\section*{Coverage of the crucible wall by cristobalite rings}

\subsection*{Result}

Let cristobalite grow from randomly placed sites on the melt-wetted inner wall of a silica crucible. There are on average $N$ sites per area, all start at $t=0$, and each drives a circular rim outwards at the constant speed $u$. The expected devitrified fraction of the wall at time $t$ is
\begin{equation}
X(t)=1-\exp\!\left(-\pi N u^{2}t^{2}\right),
\label{eq:main}
\end{equation}
and half coverage is reached at
\begin{equation}
t_{1/2}=\left(\frac{\ln 2}{\pi N u^{2}}\right)^{1/2}.
\label{eq:half}
\end{equation}
Equation \eqref{eq:main} holds for wall points farther than $ut$ from the edges of the wetted wall. At depth $d<ut$ below the melt line, the exponent $\pi N u^2t^2$ is replaced by $N A_d$, where
\begin{equation}
A_d=\pi r^{2}-r^{2}\arccos\frac{d}{r}+d\sqrt{r^{2}-d^{2}},\qquad r=ut .
\label{eq:edge}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wall is a circular cylinder of inner radius $R_c$. Distances are measured along its surface. The melt line is a horizontal circle that keeps its height on the wall during the time considered.
\item The sites form a Poisson pattern of density $N$: the number of sites in a wetted region of area $a$ has a Poisson distribution with mean $Na$, and the numbers in regions without common area are independent.
\item Every site starts at $t=0$ with zero radius. No site is added later and none is lost.
\item A rim advances at speed $u$ into wetted glass, equally in all directions, and stops where it meets another rim. No growth takes place above the melt line.
\item The word ring names the visible rim. The whole area that a rim has swept counts as devitrified, including the interior of the ring.
\item The reach $r=ut$ is smaller than $\pi R_c$, and the lower end of the cylindrical wall is farther than $r$ from every point considered.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: a point is devitrified when its nearest site is within reach.}
Let $p$ be a wetted wall point, $s$ its nearest site and $D(s,p)$ their distance. A rim travels no farther than $r=ut$ in the time $t$. If $D(s,p)>r$, no rim has arrived and $p$ is still glass.

Now let $D(s,p)\le r$. It must be shown that no other ring blocks the way from $s$ to $p$. Take any point $q$ on the shortest path from $s$ to $p$, and any other site $s'$. The triangle inequality and the choice of $s$ give
\begin{equation}
D(s',q)\ \ge\ D(s',p)-D(q,p)\ \ge\ D(s,p)-D(q,p)\ =\ D(s,q).
\label{eq:triangle}
\end{equation}
The last equality holds because $q$ lies on a shortest path. Hence no other rim reaches $q$ before the rim from $s$ does. The path also stays in the wetted wall: on the unrolled cylinder it is a straight segment, so its height lies between the heights of its two ends. The rim from $s$ therefore arrives at $p$ at the time $D(s,p)/u\le t$.

The devitrified area is thus the union of all discs of radius $r$ about the sites, as if the rings grew through one another. Stopping at contact changes which ring owns a point, but not whether the point is covered.

\paragraph{Step 2: the area that must be empty.}
By Step 1, $p$ is glass at time $t$ exactly when no site lies within distance $r$ of $p$. Unrolling the cylinder preserves lengths and areas. Because $r<\pi R_c$, the disc is narrower than the circumference and does not overlap itself. For a point farther than $r$ from the edges of the wetted wall, the area that must be free of sites is therefore
\begin{equation}
a=\pi r^{2}=\pi u^{2}t^{2}.
\label{eq:area}
\end{equation}

\paragraph{Step 3: the probability that it is empty.}
The Poisson distribution with mean $Na$ assigns to $k$ sites the probability $(Na)^k e^{-Na}/k!$. For $k=0$ this is
\begin{equation}
P_0=e^{-Na}.
\label{eq:void}
\end{equation}
The same value follows from dropping $n$ sites independently and uniformly on an area $A=n/N$. One site misses the region with probability $1-a/A=1-Na/n$, so all miss it with probability
\begin{equation}
\left(1-\frac{Na}{n}\right)^{n}=\exp\!\left[n\ln\!\left(1-\frac{Na}{n}\right)\right]\ \longrightarrow\ e^{-Na}
\qquad (n\to\infty),
\label{eq:limit}
\end{equation}
because $n\ln(1-Na/n)\to -Na$ at fixed $N$ and $a$.

\paragraph{Step 4: from one point to the covered fraction.}
Let $\chi(p)$ be 1 if $p$ is devitrified and 0 if it is glass. The covered fraction of a wall band $B$ of area $A_B$ is
\begin{equation}
\varphi=\frac{1}{A_B}\int_B \chi(p)\,dA .
\label{eq:phi}
\end{equation}
The integrand is bounded, so the expectation may be taken under the integral. The expectation of $\chi(p)$ is the probability $1-P_0$ that $p$ is covered. It has the same value at every point of a band that satisfies the edge condition. Hence
\begin{equation}
\langle\varphi\rangle=1-P_0=1-\exp(-\pi N u^{2}t^{2})=X(t),
\label{eq:mean}
\end{equation}
which is \eqref{eq:main}.

\paragraph{Step 5: half coverage.}
For a chosen coverage $0<X<1$, \eqref{eq:main} gives $\pi N u^2t^2=-\ln(1-X)$. The positive root is
\begin{equation}
t_X=\left[\frac{-\ln(1-X)}{\pi N u^{2}}\right]^{1/2}.
\label{eq:inverse}
\end{equation}
It is unique because $X(t)$ rises strictly for $t>0$. Setting $X=1/2$ gives $-\ln(1/2)=\ln 2$ and hence \eqref{eq:half}.

\paragraph{Step 6: the strip below the melt line.}
For a point at depth $d<r$, part of its disc lies above the melt line, where no ring grows. Let $y$ be the height above the point. The disc has width $2\sqrt{r^2-y^2}$ at height $y$, and the part from $y=d$ to $y=r$ is lost:
\begin{equation}
2\int_d^r\sqrt{r^{2}-y^{2}}\,dy=r^{2}\arccos\frac{d}{r}-d\sqrt{r^{2}-d^{2}} .
\label{eq:segment}
\end{equation}
Subtraction from $\pi r^2$ gives \eqref{eq:edge}. Step 1 holds unchanged, and Step 3 applies with $a=A_d$, so the coverage at depth $d$ is
\begin{equation}
X_d=1-\exp(-N A_d).
\label{eq:Xd}
\end{equation}
At the melt line itself $d=0$ and $A_0=\pi r^2/2$. Half coverage there requires $\pi N u^2t^2/2=\ln 2$, which is reached at $\sqrt2\,t_{1/2}$. The proof is complete.

\subsection*{Consequences}

\paragraph{Overlap.}
The sum of all disc areas per wall area, with overlaps counted repeatedly, has the expectation $E=\pi N u^2t^2$. Equation \eqref{eq:main} then reads $X=1-e^{-E}$. Since $E-E^2/2\le 1-e^{-E}\le E$ for $E\ge0$, adding up the free discs overstates the coverage by at most $E^2/2$.

\paragraph{Rate of coverage.}
Differentiation of \eqref{eq:main} gives
\begin{equation}
\frac{dX}{dt}=2\pi N u^{2}t\,\exp(-\pi N u^{2}t^{2})=2\pi N u^{2}t\,(1-X).
\label{eq:rate}
\end{equation}
A rim of moving length $\ell$ sweeps the area $u\ell$ per time. The expected length of moving rim per wall area is therefore $(dX/dt)/u=2\pi N u t\,(1-X)$: the total circumference of free rings per area, times the uncovered fraction. The second derivative is
\begin{equation}
\frac{d^{2}X}{dt^{2}}=2\pi N u^{2}\left(1-2\pi N u^{2}t^{2}\right)\exp(-\pi N u^{2}t^{2}).
\label{eq:second}
\end{equation}
It changes from positive to negative at
\begin{equation}
t_{\max}=\frac{1}{u\sqrt{2\pi N}},
\label{eq:tmax}
\end{equation}
so the coverage rises fastest there. At this time $X=1-e^{-1/2}$, or 0.393, whatever the values of $N$ and $u$. The fastest rise thus comes before half coverage.

\paragraph{Mean waiting time and mean distance.}
Let $T$ be the time at which a given point is covered. The probability that $T$ exceeds $t$ is $1-X(t)$. The mean of a non-negative variable is the integral of this probability, so, for a wall on which the edge condition holds throughout,
\begin{equation}
\langle T\rangle=\int_0^\infty e^{-\pi N u^{2}t^{2}}\,dt=\frac{1}{2u\sqrt N}.
\label{eq:meanT}
\end{equation}
By Step 1, $uT$ is the distance from the point to its nearest site. Its mean is $1/(2\sqrt N)$.

\paragraph{What a coverage curve determines.}
A plot of $-\ln(1-X)$ against $t^2$ is a straight line through the origin with slope $\pi N u^2$. It fixes the product $Nu^2$ but not its factors: doubling $u$ and dividing $N$ by four leaves $X(t)$ unchanged. The radius $ut$ of a ring that has met no other gives $u$ separately, and the slope then gives $N$.

\paragraph{Changing growth speed.}
If all rims share a speed $u(t)\ge0$ that varies in time, the proof holds with
\begin{equation}
r(t)=\int_0^t u(t')\,dt',\qquad X=1-\exp[-\pi N r(t)^{2}].
\label{eq:history}
\end{equation}
Step 1 needs only that all rims have the same reach at the same time. For example, $u(t)=u_0e^{-t/\tau}$ gives $r(t)=u_0\tau(1-e^{-t/\tau})$, which stays below $u_0\tau$. The coverage then tends to $1-\exp(-\pi N u_0^2\tau^2)$, and part of the wall remains glass.

\paragraph{Scatter of the covered fraction.}
Equation \eqref{eq:main} is an expectation, and the fraction $\varphi$ in one crucible scatters about it. From \eqref{eq:phi} the variance is
\begin{equation}
\operatorname{Var}\varphi=\frac{1}{A_B^{2}}\int_B\!\int_B \operatorname{Cov}[\chi(p),\chi(q)]\,dA_p\,dA_q .
\label{eq:var}
\end{equation}
If $p$ and $q$ are more than $2r$ apart, their discs have no common point. Their site numbers are then independent and the covariance is zero. For closer points the Cauchy--Schwarz inequality bounds the covariance by the variance of a single $\chi$, which is $X(1-X)$. The points $q$ within $2r$ of a given $p$ fill at most the area $4\pi r^2$. Hence
\begin{equation}
\operatorname{Var}\varphi\le\frac{4\pi r^{2}}{A_B}\,X(1-X).
\label{eq:varbound}
\end{equation}
At fixed $r$ the scatter vanishes as the area of the band grows.

\subsection*{Numerical illustration: a cool band near the melt line}

Consider a model crucible with an assumed inner radius $R_c$ of 300~mm and an assumed wetted cylindrical wall reaching 100~mm below the melt line. The melt line is held at a fixed height on the wall. The band examined begins 5~mm below the melt line and is 40~mm high. It represents the cooler part of the wall, and its slow ring growth enters through an assumed speed $u$ of 10~nm/s. The assumed site density $N$ is 1.5~cm$^{-2}$. The melt stays in contact with the wall for 60~h. All results below belong to this model.

\paragraph{Reach.}
At the end of the run each free ring has the radius
\begin{equation}
r=ut=2.16\ \text{mm}.
\end{equation}
The mean distance from a wall point to its nearest site is $1/(2\sqrt N)$, or 4.08~mm. Growth is slow in the sense that the reach stays below this distance during the run.

\paragraph{Coverage.}
The exponent and the expected devitrified fraction are
\begin{equation}
\pi N u^{2}t^{2}=0.220,\qquad X=1-e^{-0.220}=0.197.
\end{equation}
The difference between the two values is the overlap of the free discs. The band has the area $2\pi R_c$ times its height, and \eqref{eq:varbound} bounds the standard deviation of its covered fraction by 0.011.

\paragraph{Half coverage.}
Equation \eqref{eq:half} gives
\begin{equation}
t_{1/2}=107\ \text{h},
\end{equation}
so the run ends before half the band is devitrified. With the same site density, half coverage at the end of the run would require the speed $u=\sqrt{\ln2/(\pi N)}/t$, which is 17.8~nm/s.

\paragraph{Edges.}
At $t_{1/2}$ the reach is 3.84~mm. This is smaller than the distance of the band from the melt line and from the lower end of the cylindrical wall, and smaller than $\pi R_c$. Equation \eqref{eq:main} therefore applies to the whole band up to that time. At the melt line itself, \eqref{eq:Xd} with $d=0$ gives a coverage of 0.104 at the end of the run, compared with 0.197 in the band.

Step 6 is illustrated by the expected coverage against time at the melt line and at points farther than $ut$ from the edges, with $N$ fixed at 1.5~cm$^{-2}$ and $u$ at 10~nm/s, and continued beyond the end of the run. The melt line lags behind throughout: it reaches half coverage at 151~h, compared with 107~h away from the edges.

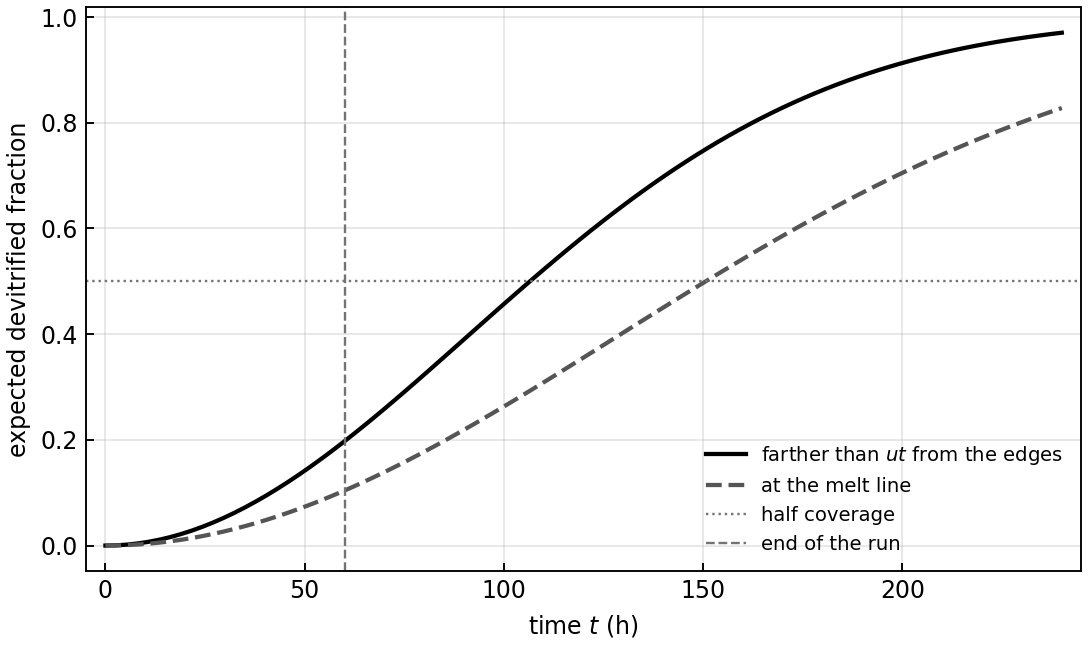

